\section{Bond polarisation and the Schottky barrier of metals on GaP}

\subsection{Premises and conventions}

A metal and GaP are joined by $N_B$ equal bonds per area. Each bond links one metal site to one semiconductor site at the distance $d$ along the interface normal, and the bonds form a square array of spacing $a=N_B^{-1/2}$. The number $q$ counts the electrons that each bond moves from the semiconductor site to the metal site, so $q<0$ means the reverse transfer. The elementary charge is $e>0$, and energies are electron energies. The transferred charges are point charges in a homogeneous medium of permittivity $\varepsilon_{it}=\varepsilon_r\varepsilon_0$. All bonds carry the same $q$, and the space charge in the semiconductor adds no potential step across $d$.

The symbols $\phi_M$, $\chi_S$ and $E_g$ denote the metal work function, the electron affinity and the band gap. The barrier $\phi_n$ is the height of the conduction-band edge above the Fermi level at the interface.

A semiconductor site costs $\chi_S+E_g$ when it loses one electron and gains $\chi_S$ when it takes one up. The parabola through these two states and the neutral one is
\begin{equation}
E_S(q)=\left(\chi_S+\tfrac12E_g\right)q+\tfrac12E_g\,q^2 .
\label{eq:parabola}
\end{equation}
Indeed $E_S(1)=\chi_S+E_g$ and $E_S(-1)=-\chi_S$. The metal takes up and releases electrons at the same energy $\phi_M$, so its contribution is $-\phi_M q$. The Coulomb energy per bond is quadratic in $q$ and is written $\tfrac12\kappa q^2$. With
\begin{equation}
\Delta=\phi_M-\chi_S-\tfrac12E_g
\end{equation}
the energy per bond becomes
\begin{equation}
E(q)=-\Delta\,q+\tfrac12(E_g+\kappa)\,q^2 .
\label{eq:energy}
\end{equation}
For $E_g+\kappa>0$ it has one minimum. The condition $dE/dq=0$ equalises the electrochemical potentials of the two sites and gives
\begin{equation}
q=\frac{\Delta}{E_g+\kappa} .
\label{eq:q}
\end{equation}

The laterally averaged charge forms two sheets of density $\pm eN_Bq$. For $q>0$ the metal side is negative, which raises its electron energies relative to those of the semiconductor by $Bq$, where
\begin{equation}
B=\frac{e^2N_Bd}{\varepsilon_{it}} .
\label{eq:B}
\end{equation}
The barrier falls by the same amount, $\phi_n=\phi_M-\chi_S-Bq$. Inserting Eq.~\eqref{eq:q} gives the bond-polarisation formula
\begin{equation}
\phi_n=g(\phi_M-\chi_S)+(1-g)\tfrac12E_g,\qquad
g=1-\frac{e^2N_Bd}{\varepsilon_{it}(E_g+\kappa)} .
\label{eq:phi}
\end{equation}

The Coulomb constant follows from the site potentials. Let $k=e^2/(4\pi\varepsilon_{it})$ and $u=d/a=d\sqrt{N_B}$, let $m$ run over the pairs of integers, and let a prime exclude $m=(0,0)$. For $q>0$, an electron at a metal site is repelled by the charges on the other metal sites and attracted by those on all semiconductor sites. For either sign of $q$, its potential energy is $kq\sqrt{N_B}\,L(u)$ with
\begin{equation}
L(u)=\sum_{m}{}'\left(\frac1{|m|}-\frac1{\sqrt{|m|^2+u^2}}\right)-\frac1u .
\label{eq:L}
\end{equation}
At a semiconductor site it has the opposite sign. The energy per bond is half the sum of charge times potential over the two sites, which is $kq^2\sqrt{N_B}\,L(u)$. Comparison with $\tfrac12\kappa q^2$ yields
\begin{equation}
\kappa=2k\sqrt{N_B}\,L(u) .
\label{eq:kappa}
\end{equation}

The gap of GaP is 2.27 eV at 300 K (compiled value, Wing 2021). The remaining parameters define a model interface: an assumed difference $\phi_M-\chi_S$ of 1.6 eV, an assumed $\varepsilon_r$ of 10, and an assumed bond length $d$ of 2.5 \AA. The barrier is sought for an assumed bond density of 3 × 10¹⁴ cm$^{-2}$. An interface with an assumed density of 10¹⁴ cm$^{-2}$ and the same $d$ serves as reference.

\subsection{A wrong derivation: constant $\kappa$}

This derivation is wrong, and so is its result. It starts from Eq.~\eqref{eq:phi} and reads $\kappa$ as a property of the chemical bond between the metal and GaP. On this reading one evaluation suffices. At the reference interface Eq.~\eqref{eq:kappa} gives $\kappa_1$ = −1.07 eV, and the attempt then sets
\begin{equation}
\kappa(N_B,d)=\kappa_1\quad\text{for every }N_B\text{ and }d .
\label{eq:wrong}
\end{equation}
The slope parameter becomes
\begin{equation}
g_{\rm w}=1-\frac{e^2N_Bd}{\varepsilon_{it}(E_g+\kappa_1)} ,
\label{eq:gwrong}
\end{equation}
a linear function of $N_B$ and of $d$. At the target density the step constant $B$ is 1.36 eV and the denominator $E_g+\kappa_1$ is 1.20 eV. The attempt obtains $g_{\rm w}$ = −0.134 and the wrong barrier
\begin{equation}
\phi_{n,{\rm w}}=g_{\rm w}(\phi_M-\chi_S)+(1-g_{\rm w})\tfrac12E_g ,
\end{equation}
which amounts to 1.07 eV.

\subsection{The symptom}

The first sign is the negative $g_{\rm w}$. It says that a metal of higher work function makes a lower barrier to electrons, and it puts the barrier below $E_g/2$ although $\phi_M-\chi_S$ lies above $E_g/2$. The sign alone doesn't convict the attempt, since Eq.~\eqref{eq:phi} contains no general statement that $g$ is positive. A limit does.

Pull the two planes of sites apart at fixed $N_B$. According to Eqs.~\eqref{eq:q} and \eqref{eq:wrong}, the transfer stays at $q_1=\Delta/(E_g+\kappa_1)$ and the energy per bond stays at
\begin{equation}
E(q_1)=-\frac{\Delta^2}{2(E_g+\kappa_1)}
\end{equation}
for every $d$. The planes, however, attract each other. Once $d\gg a$, each plane feels the uniform field of the other, because the lateral variations of that field decay exponentially over the distance $a$. The force per area is $(eN_Bq_1)^2/(2\varepsilon_{it})$, so a further separation $\delta d$ costs each bond the work
\begin{equation}
\delta E=\frac{e^2N_Bq_1^2}{2\varepsilon_{it}}\,\delta d .
\label{eq:work}
\end{equation}
The attempt assigns this work the value zero. Its energy is therefore not the energy of the charges it describes. Its potential step $Bq_1$ also grows without bound as $d$ grows, while the driving energy $\Delta$ stays fixed.

\subsection{The faulty line}

The fault is Eq.~\eqref{eq:wrong}. Equations~\eqref{eq:energy} to \eqref{eq:phi} hold at any given $N_B$ and $d$ with $E_g+\kappa>0$, provided that $\kappa$ is taken at the same $N_B$ and $d$ as $B$.

The direction of the fault follows from the sum itself. With the in-plane distances $R=a|m|$, Eq.~\eqref{eq:kappa} reads
\begin{equation}
\kappa=2k\left[\sum_{R\neq0}\left(\frac1R-\frac1{\sqrt{R^2+d^2}}\right)-\frac1d\right] .
\label{eq:kappaR}
\end{equation}
Each term of the sum grows when $R$ shrinks, because its derivative with respect to $R$, $-R^{-2}+R(R^2+d^2)^{-3/2}$, is negative. Each term also grows with $d$, as does $-1/d$. Hence $\kappa$ rises strictly with $N_B$ at fixed $d$ and with $d$ at fixed $N_B$. A value taken from a sparser array with the same $d$ is too small. If it leaves $E_g+\kappa$ positive and $\Delta\neq0$, it overstates by Eq.~\eqref{eq:q} the magnitude of the transferred charge.

\subsection{The mended derivation}

The sum $L(u)$ is now evaluated for any density and bond length. The Gaussian integral
\begin{equation}
\frac1r=\frac2{\sqrt\pi}\int_0^\infty e^{-r^2s^2}\,ds
\end{equation}
and the function $\theta(s)=\sum_{n=-\infty}^{\infty}e^{-n^2s^2}$ turn Eq.~\eqref{eq:L} into
\begin{equation}
L(u)=\frac2{\sqrt\pi}\int_0^\infty\left[\theta^2-1-e^{-u^2s^2}\theta^2\right]ds .
\end{equation}
Adding and subtracting $\pi/s^2$ splits the bracket into three integrable parts:
\begin{equation}
\left[\theta^2-1-\frac{\pi}{s^2}\right]
+\frac{\pi}{s^2}\left(1-e^{-u^2s^2}\right)
-e^{-u^2s^2}\left[\theta^2-\frac{\pi}{s^2}\right] .
\label{eq:split}
\end{equation}

The middle part follows from $\int_0^\infty(1-e^{-u^2s^2})s^{-2}ds=u\sqrt\pi$. With the prefactor $2/\sqrt\pi$ it contributes $2\pi u$.

The last part needs Poisson's summation formula, $\theta(s)=(\sqrt\pi/s)\,\theta(\pi/s)$, which gives
\begin{equation}
\theta^2-\frac{\pi}{s^2}=\frac{\pi}{s^2}\sum_m{}'e^{-\pi^2|m|^2/s^2} .
\end{equation}
For $b>0$ the integral of $s^{-2}e^{-b^2/s^2-u^2s^2}$ over $s$ from zero to infinity is $\sqrt\pi\,e^{-2bu}/(2b)$. With $b=\pi|m|$ the last part contributes $-\eta(u)$, where
\begin{equation}
\eta(u)=\sum_m{}'\frac{e^{-2\pi|m|u}}{|m|} .
\label{eq:eta}
\end{equation}

The first part doesn't depend on $u$. Split its range at $s=\sqrt\pi$. Below this point, Poisson's formula and the substitution $s\to\pi/s$ map the integral of $\theta^2-\pi/s^2$ onto the integral of $\theta^2-1$ above it. The leftover terms, $-1$ below and $-\pi/s^2$ above, integrate to $-\sqrt\pi$ each. The first part therefore contributes $-C$ with
\begin{equation}
C=4-\frac4{\sqrt\pi}\int_{\sqrt\pi}^\infty(\theta^2-1)\,ds
=4-2\sum_m{}'\frac{{\rm erfc}(\sqrt\pi\,|m|)}{|m|} ,
\label{eq:C}
\end{equation}
which has the value 3.9003. Collecting the parts, $L(u)=2\pi u-C-\eta(u)$. Since $4\pi kN_Bd=B$, the Coulomb constant is
\begin{equation}
\kappa(N_B,d)=\frac{e^2N_Bd}{\varepsilon_{it}}
-\frac{e^2\sqrt{N_B}}{2\pi\varepsilon_{it}}\left[C+\eta\!\left(d\sqrt{N_B}\right)\right] .
\label{eq:kapparesult}
\end{equation}
Its first term is the step constant $B$ of the averaged sheets. The second term comes from the discreteness of the charges. Inserted into Eq.~\eqref{eq:phi}, this gives
\begin{equation}
g=\frac{E_g-\dfrac{e^2\sqrt{N_B}}{2\pi\varepsilon_{it}}\left[C+\eta\!\left(d\sqrt{N_B}\right)\right]}{E_g+\kappa(N_B,d)} .
\label{eq:gresult}
\end{equation}

The limit that convicted the attempt now comes out right. For $d\to\infty$ at fixed $N_B$, $\eta$ vanishes and $\partial\kappa/\partial d\to e^2N_B/\varepsilon_{it}$. At fixed charge $q_1$ the energy $\tfrac12\kappa q_1^2$ then reproduces the work in Eq.~\eqref{eq:work}. The numerator of Eq.~\eqref{eq:gresult} stays finite while the denominator grows, so $g\to0$ and $\phi_n\to E_g/2$. In the opposite limit, $N_B\to0$ at fixed $d$, the sum in Eq.~\eqref{eq:kappaR} vanishes and $\kappa\to-2k/d$, the value for an isolated pair. There $B\to0$. If $E_g>2k/d$, then $g\to1$ and the barrier is $\phi_M-\chi_S$.

For the target interface Eq.~\eqref{eq:kapparesult} gives $\kappa$ = −0.759 eV. The denominator is 1.51 eV, the slope parameter is $g$ = 0.102, and the barrier is $\phi_n$ = 1.18 eV. It lies above $E_g/2$, on the same side as $\phi_M-\chi_S$.

\subsection{Size of the error}

Subtracting the two barriers gives
\begin{equation}
\phi_{n,{\rm w}}-\phi_n=-\frac{B\,\Delta\,(\kappa-\kappa_1)}{(E_g+\kappa_1)(E_g+\kappa)} .
\label{eq:error}
\end{equation}
The error vanishes at the reference interface. For $\Delta>0$ it is negative at every denser interface with the same $d$, because $\kappa$ rises with $N_B$. The table compares both results for the model. It includes an assumed intermediate density and, at the target density, an assumed longer bond.

\begin{center}
\begin{tabular}{lccccc}
$N_B$ (cm$^{-2}$), $d$ (\AA) & $\kappa$ (eV) & $g_{\rm w}$ & $g$ & $\phi_{n,{\rm w}}$ (eV) & $\phi_n$ (eV)\\
\hline
10¹⁴, 2.5 & -1.073 & 0.622 & 0.622 & 1.424 & 1.424\\
2 × 10¹⁴, 2.5 & -0.933 & 0.244 & 0.323 & 1.249 & 1.285\\
3 × 10¹⁴, 2.5 & -0.759 & -0.134 & 0.102 & 1.073 & 1.182\\
3 × 10¹⁴, 3 & -0.410 & -0.360 & 0.124 & 0.967 & 1.193\\
\end{tabular}
\end{center}

The last two rows isolate the geometry. Lengthening the bond lowers $g_{\rm w}$, whereas the mended $g$ rises, because the growth of $\kappa$ more than offsets the growth of $B$.

The barrier from each derivation is plotted against $N_B$ for $d$ = 2.5 \AA, $\phi_M-\chi_S$ = 1.6 eV and $\varepsilon_r$ = 10. The two curves meet at the reference density, and beyond it the wrong barrier falls increasingly below the mended one. Both eventually pass below $E_g/2$, the wrong one at a lower density.

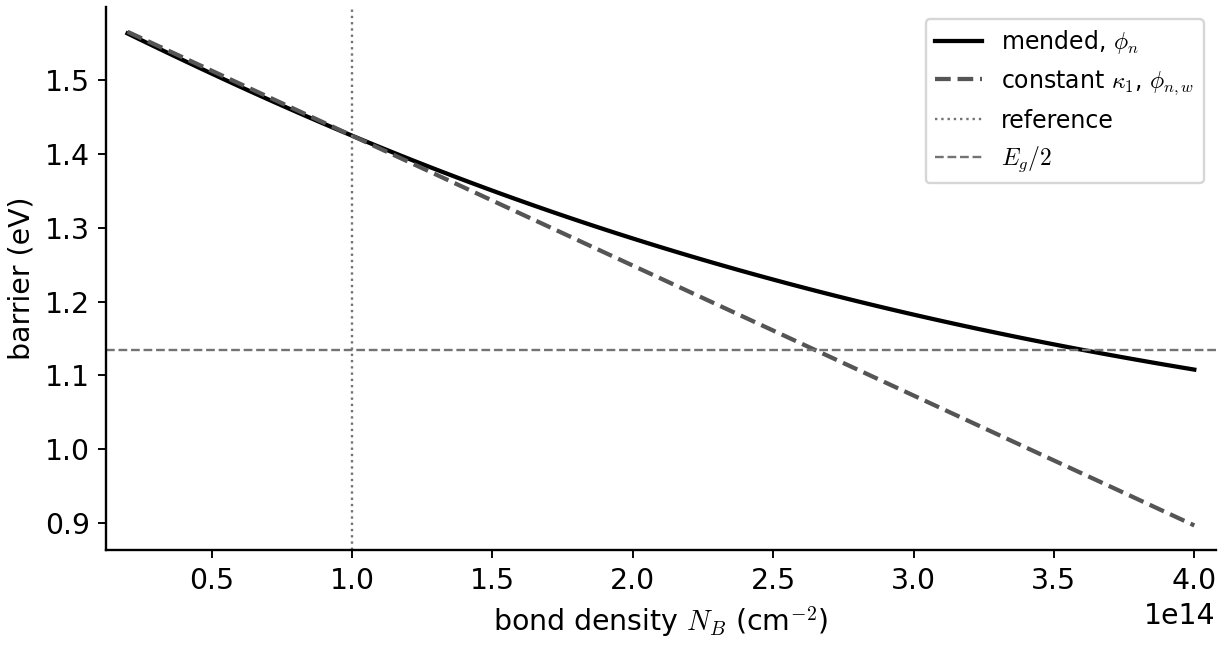

At the target interface the error in the barrier is −0.109 eV. Its effect on the contact resistivity $\rho_c$ follows for thermionic emission with a Richardson constant $A^*$ and a barrier independent of voltage. The current density is
\begin{equation}
J=A^*T^2e^{-\phi_n/k_BT}\left(e^{eV/k_BT}-1\right) ,
\end{equation}
and its slope at zero voltage gives
\begin{equation}
\rho_c=\left(\frac{dJ}{dV}\right)^{-1}_{V=0}=\frac{k_B}{eA^*T}\,e^{\phi_n/k_BT} .
\end{equation}
With the same $A^*$ in both cases, the attempt understates $\rho_c$ of the model contact at 300 K by the factor $\exp[(\phi_n-\phi_{n,{\rm w}})/k_BT]$ = 69.